# Harmonic oscillator with a minimal length

## Problem

A particle of mass $m$ moves in one dimension with

$$H=\frac{p^2}{2m}+\frac{m\omega^2x^2}{2},\qquad [x,p]=i\hbar\,(1+\beta p^2),\tag{1}$$

where $\omega>0$, and $\beta>0$ is a constant with the dimension of an inverse squared momentum.

(a) Represent the commutator on a finite interval. (b) Find the smallest possible spread of position. (c) Reduce the eigenvalue problem to a Pöschl–Teller well. (d) Find all levels and eigenfunctions. (e) Check the result against the undeformed oscillator and against part (b). (f) Express the minimal length through the level spacings, and bound it for a model of the H₂ vibration.

## Premises

1. States are one-component functions $\psi(p)$ on the real line, and $p$ acts by multiplication. The operator $x$ and the scalar product are those given in (a).
2. A state is *admissible* if it is normalisable and locally absolutely continuous, and if $\langle x^2\rangle=\|x\psi\|^2$ and $\langle p^2\rangle=\|p\psi\|^2$ are finite.
3. On admissible states, $H$ is defined by the Hermitian form
$$\langle\phi|H|\psi\rangle=\frac{\langle p\phi|p\psi\rangle}{2m}+\frac{m\omega^2}{2}\langle x\phi|x\psi\rangle .$$
An eigenstate of energy $E$ is an admissible $\psi\neq0$ with $\langle\phi|H|\psi\rangle=E\langle\phi|\psi\rangle$ for every admissible $\phi$.

## Solution

### (a) Representation

Take

$$x=i\hbar\,(1+\beta p^2)\frac{d}{dp},\qquad \langle\phi|\psi\rangle=\int_{-\infty}^{\infty}\frac{\phi^*\psi\,dp}{1+\beta p^2}.$$

The product rule gives $x(p\psi)-p\,x\psi=i\hbar(1+\beta p^2)\psi$, which is the commutator in (1).

Introduce the dimensionless variable $u=\arctan(\sqrt\beta\,p)$, with $-\pi/2<u<\pi/2$. Since $du=\sqrt\beta\,dp/(1+\beta p^2)$,

$$p=\frac{\tan u}{\sqrt\beta},\qquad x=i\hbar\sqrt\beta\,\frac{d}{du},\qquad \langle\phi|\psi\rangle=\int_{-\pi/2}^{\pi/2}\phi^*\psi\,du,\tag{2}$$

where a constant factor $\beta^{-1/4}$ has been absorbed into each wave function. A prime on $\psi$ denotes $d/du$.

The boundary conditions follow from premise 2. A finite $\int|\psi'|^2du$ makes $\psi$ continuous up to the ends of the interval. Because $\tan^2u$ is not integrable there, a finite $\int\tan^2u\,|\psi|^2du$ then requires

$$\psi(\pm\pi/2)=0 .$$

Integration by parts therefore gives $\langle\phi|x\psi\rangle=\langle x\phi|\psi\rangle$: the operator $x$ is symmetric on admissible states, and $\langle x\rangle$ is real.

### (b) Minimal length

Let $\psi$ be admissible and normalised, and let $\Delta x$ and $\Delta p$ be its standard deviations. The Cauchy–Schwarz inequality for $(x-\langle x\rangle)\psi$ and $(p-\langle p\rangle)\psi$ gives $\Delta x\,\Delta p\ge|\mathrm{Im}\langle x\psi|p\psi\rangle|$, since the real mean values drop out of the imaginary part. By (2),

$$\mathrm{Im}\langle x\psi|p\psi\rangle=-\frac\hbar2\int\tan u\,\big(|\psi|^2\big)'\,du=\frac\hbar2\int(1+\tan^2u)\,|\psi|^2\,du .$$

The boundary term of this partial integration vanishes. At a distance $y$ from an end, $|\tan u|\le1/y$, while $|\psi|^2\le y\int|\psi'|^2du$, the integral being taken over that last stretch. Their product is bounded by this integral, which tends to zero with $y$.

With $\langle p^2\rangle=(\Delta p)^2+\langle p\rangle^2$ we obtain

$$\Delta x\,\Delta p\ge\frac\hbar2\left[1+\beta(\Delta p)^2+\beta\langle p\rangle^2\right].\tag{3}$$

Divide by $\Delta p$, drop the non-negative last term, and use the inequality of the arithmetic and geometric means:

$$\Delta x\ge\frac\hbar2\left(\frac1{\Delta p}+\beta\,\Delta p\right)\ge\hbar\sqrt\beta\equiv\ell .\tag{4}$$

The bound is attained. The admissible state $\psi=\sqrt{2/\pi}\,\cos u$ has $\langle x\rangle=0$ and $\langle x^2\rangle=\hbar^2\beta\,(2/\pi)\int\sin^2u\,du=\ell^2$. Thus **$\ell=\hbar\sqrt\beta$ is the minimal spread of position.**

### (c) Reduction to a Pöschl–Teller well

Define the dimensionless deformation

$$s=\tfrac12\,\beta m\hbar\omega .$$

Then $m\omega^2\hbar^2\beta/2=s\hbar\omega$ and $1/(2m\beta)=\hbar\omega/(4s)$, so that inserting (2) into (1) gives

$$H=\hbar\omega\left[-s\,\frac{d^2}{du^2}+\frac{\tan^2u}{4s}\right].$$

The potential energy has become the derivative term, and the kinetic energy has become a $\tan^2u$ well. Dividing $H\psi=E\psi$ by $s\hbar\omega$ yields the Pöschl–Teller equation

$$-\psi''+\lambda(\lambda-1)\tan^2u\;\psi=\varepsilon\psi,\qquad \varepsilon=\frac{E}{s\hbar\omega},\tag{5}$$

with $\lambda(\lambda-1)=1/(4s^2)$. We choose the larger root of this quadratic,

$$\lambda=\frac12+\frac{\sqrt{1+s^2}}{2s}>1 .\tag{6}$$

Near an end, $\tan^2u\simeq1/y^2$, so the solutions of (5) behave as $y^\lambda$ or as $y^{1-\lambda}$. For the second kind the integrand of $\langle p^2\rangle$ grows as $y^{-2\lambda}$, which is not integrable. Premise 2 therefore selects $y^\lambda$ at both ends.

### (d) Levels and eigenfunctions

**Removing the end behaviour.** Put $\psi=\cos^\lambda\!u\,f(z)$ with $z=\sin u$, and write $f_z$ for $df/dz$. Differentiating twice,

$$\psi'=\cos^\lambda\!u\,\big[-\lambda\tan u\,f+\cos u\,f_z\big],$$

$$\psi''=\cos^\lambda\!u\,\big[\lambda(\lambda-1)\tan^2u\,f-\lambda f-(2\lambda+1)z f_z+(1-z^2)f_{zz}\big].$$

The $\tan^2u$ terms cancel in (5), leaving Gegenbauer's equation

$$(1-z^2)f_{zz}-(2\lambda+1)z f_z+(\varepsilon-\lambda)f=0 .\tag{7}$$

**Polynomial solutions.** Insert $f=\sum_k a_kz^k$. The coefficient of $z^k$ vanishes if

$$(k+1)(k+2)\,a_{k+2}=\big[k(k+2\lambda)-(\varepsilon-\lambda)\big]a_k .$$

Even and odd powers decouple. The series with the parity of $n$ ends at degree $n$ when $\varepsilon-\lambda=n(n+2\lambda)$, that is, for

$$\varepsilon_n=n^2+(2n+1)\lambda,\qquad n=0,1,2,\dots\tag{8}$$

The resulting polynomial is proportional to the Gegenbauer polynomial $C_n^{(\lambda)}(z)$, normalised here by $(1-2zt+t^2)^{-\lambda}=\sum_nC_n^{(\lambda)}(z)\,t^n$. The first three are $1$, $2\lambda z$ and $2\lambda(\lambda+1)z^2-\lambda$.

For these solutions $\psi'$ and $\tan u\,\psi$ are bounded, because $\lambda>1$, so they are admissible. Multiplying (5) by an admissible $\phi^*$ and integrating by parts leaves no boundary term, since $\phi$ vanishes at the ends. They are therefore eigenstates in the sense of premise 3.

**Normalisation.** The substitution $z=\sin u$ turns $\cos^{2\lambda}\!u\,du$ into $(1-z^2)^{\lambda-1/2}dz$. The orthogonality relation of the Gegenbauer polynomials, valid for $\lambda>0$, reads

$$\int_{-1}^1(1-z^2)^{\lambda-1/2}C_n^{(\lambda)}C_k^{(\lambda)}\,dz=\frac{2\pi\,\Gamma(n+2\lambda)}{4^{\lambda}\,n!\,(n+\lambda)\,\Gamma(\lambda)^2}\,\delta_{nk}.$$

Hence the orthonormal eigenfunctions are

$$\boxed{\psi_n(u)=2^\lambda\,\Gamma(\lambda)\sqrt{\frac{n!\,(n+\lambda)}{2\pi\,\Gamma(n+2\lambda)}}\;\cos^\lambda\!u\;C_n^{(\lambda)}(\sin u)}\tag{9}$$

In terms of momentum, $\cos u=(1+\beta p^2)^{-1/2}$ and $\sin u=\sqrt\beta\,p\,(1+\beta p^2)^{-1/2}$.

**Completeness.** The weight $(1-z^2)^{\lambda-1/2}$ is bounded on a finite interval. By the Weierstrass approximation theorem and the density of continuous functions, polynomials are dense in the corresponding space of square-integrable functions. The $C_n^{(\lambda)}$ include every degree, so the $\psi_n$ form a complete set. An eigenstate with an energy outside (8) would be orthogonal to every $\psi_n$, because the form in premise 3 is Hermitian, and would therefore vanish. Thus (8) is the whole spectrum. Since $\varepsilon_n$ increases strictly with $n$, each level is non-degenerate.

**Energies.** From (6), $s\lambda=\tfrac12\big(s+\sqrt{1+s^2}\big)$. Substituting this in $E_n=s\hbar\omega\,\varepsilon_n$ gives, for every $s>0$,

$$\boxed{E_n=\hbar\omega\left[\left(n+\tfrac12\right)\sqrt{1+s^2}+s\left(n^2+n+\tfrac12\right)\right]}\tag{10}$$

### (e) Checks

**Undeformed limit.** As $\beta\to0$ at fixed $n$, (10) tends to $\hbar\omega(n+\tfrac12)$. By (6), $\lambda\beta\to1/(m\hbar\omega)$, so

$$\psi_0\propto(1+\beta p^2)^{-\lambda/2}\to\exp\!\left(-\frac{p^2}{2m\hbar\omega}\right),$$

which is the ground state of the undeformed oscillator in momentum space.

**First order in $\beta$.** The variable $P=u/\sqrt\beta$ obeys $[x,P]=i\hbar$, and $p^2=P^2+\tfrac23\beta P^4+\dots$ The first-order perturbation is therefore $\beta P^4/(3m)$. In terms of the undeformed ladder operators, $P=\sqrt{m\hbar\omega/2}\,(a+a^\dagger)$ and $\langle n|(a+a^\dagger)^4|n\rangle=6n^2+6n+3$. The level shift is

$$\frac{\beta}{3m}\left(\frac{m\hbar\omega}{2}\right)^2(6n^2+6n+3)=s\hbar\omega\left(n^2+n+\tfrac12\right),$$

in agreement with the term of (10) linear in $s$.

**Spread of the ground state.** Integration by parts gives

$$\int\sin^2u\,\cos^{2\lambda-2}\!u\,du=\frac1{2\lambda-1}\int\cos^{2\lambda}\!u\,du,$$

so $\langle\tan^2u\rangle=1/(2\lambda-1)$ in the state $\psi_0$. Parity makes $\langle x\rangle=\langle p\rangle=0$, and $\psi_0'=-\lambda\tan u\,\psi_0$. Therefore

$$(\Delta p)^2=\frac1{\beta(2\lambda-1)},\qquad (\Delta x)^2=\frac{\ell^2\lambda^2}{2\lambda-1}=\ell^2\left[1+\frac{(\lambda-1)^2}{2\lambda-1}\right].$$

The product $\Delta x\,\Delta p=\hbar\lambda/(2\lambda-1)$ satisfies (3) with equality. The spread $\Delta x$ exceeds $\ell$, consistent with (4), and approaches $\ell$ for $s\to\infty$, where $\lambda\to1$.

The ground-state spread stays close to the undeformed value $x_0=\sqrt{\hbar/(2m\omega)}$ at small $s$, then rises and joins the minimal length from above. The figure shows $\Delta x/x_0$ and $\ell/x_0=2\sqrt s$ against $s$ on logarithmic axes, with $m$ and $\omega$ held fixed. The two regimes meet near $s=1/4$, where $\ell=x_0$.

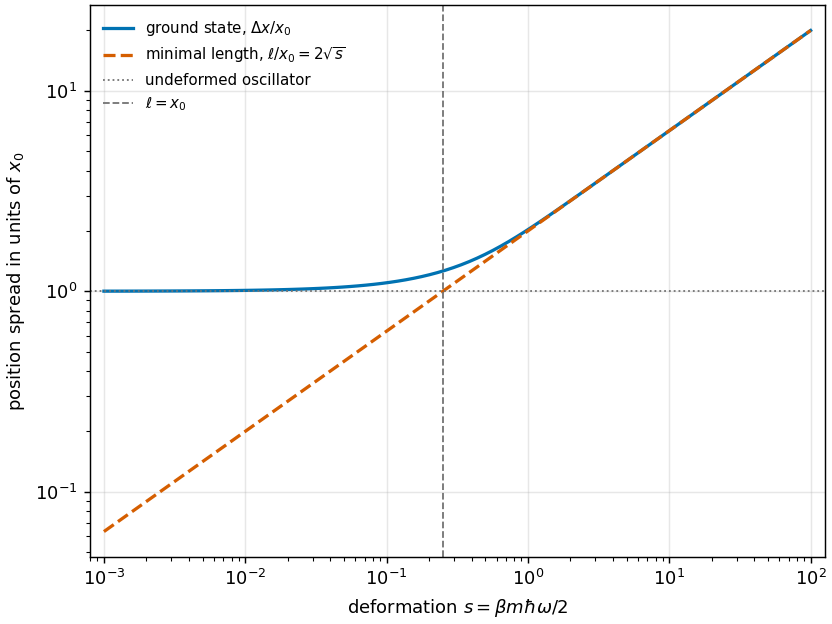

### (f) Bound from a vibrational ladder

By (10), neighbouring levels are separated by

$$G_n=E_{n+1}-E_n=\hbar\omega\left[\sqrt{1+s^2}+2s(n+1)\right].$$

The spacing grows by the same amount at each step:

$$D=G_{n+1}-G_n=2s\hbar\omega=m\omega^2\ell^2 .\tag{11}$$

To eliminate $\omega$ in favour of the spacings, note that $G_0-D=\hbar\omega\sqrt{1+s^2}$ and $D/2=s\hbar\omega$. The first quantity exceeds the second, so $D<2G_0/3$. Subtracting their squares gives

$$(\hbar\omega)^2=\left(G_0-\tfrac12D\right)\left(G_0-\tfrac32D\right),\tag{12}$$

and (11) becomes

$$\boxed{\ell^2=\frac{\hbar^2D}{m\left(G_0-\tfrac12D\right)\left(G_0-\tfrac32D\right)}}\tag{13}$$

At fixed $G_0$ and for $0<D<2G_0/3$, the numerator increases with $D$ and both factors in the denominator decrease. An upper limit on $D$ is therefore an upper limit on $\ell$.

**Numerical illustration.** Model H₂ as two atoms, each of mass 1.008 amu, joined by a harmonic bond and not rotating. The bond displacement and the relative momentum are taken to obey (1), with the reduced mass $m$ = 0.504 amu, so that $\beta$ refers to this relative motion. Assume a first spacing $G_0$ = 500 meV, and assume that successive spacings differ by at most $D_{\max}$ = 1 meV. Both values are parameters of the model.

At $D=D_{\max}$, equations (12), (11) and (6) give $\hbar\omega$ = 499.00 meV, $s$ = 0.00100 and $\lambda$ = 499.5. The ladder (10) is then:

| $n$ | $E_n$ (meV) | $E_n-\hbar\omega(n+\tfrac12)$ (meV) | $G_n$ (meV) |
|---|---|---|---|
| 0 | 249.75 | 0.25 | 500.00 |
| 1 | 749.75 | 1.25 | 501.00 |
| 2 | 1250.75 | 3.25 | 502.00 |
| 3 | 1752.75 | 6.25 | 503.00 |

The undeformed oscillator of the same frequency has the ground-state spread $x_0=\sqrt{\hbar/(2m\omega)}$ = 9.12 pm, and at this limit $\ell/x_0=2\sqrt s$ = 0.0633.

For the model with a harmonic bond and the assumed $G_0$ and $D_{\max}$, equation (13) bounds the minimal length by $\ell\le$ **0.577 pm**, which corresponds to $\beta=\ell^2/\hbar^2\le$ 3.00 × 10⁴³ s² kg⁻² m⁻².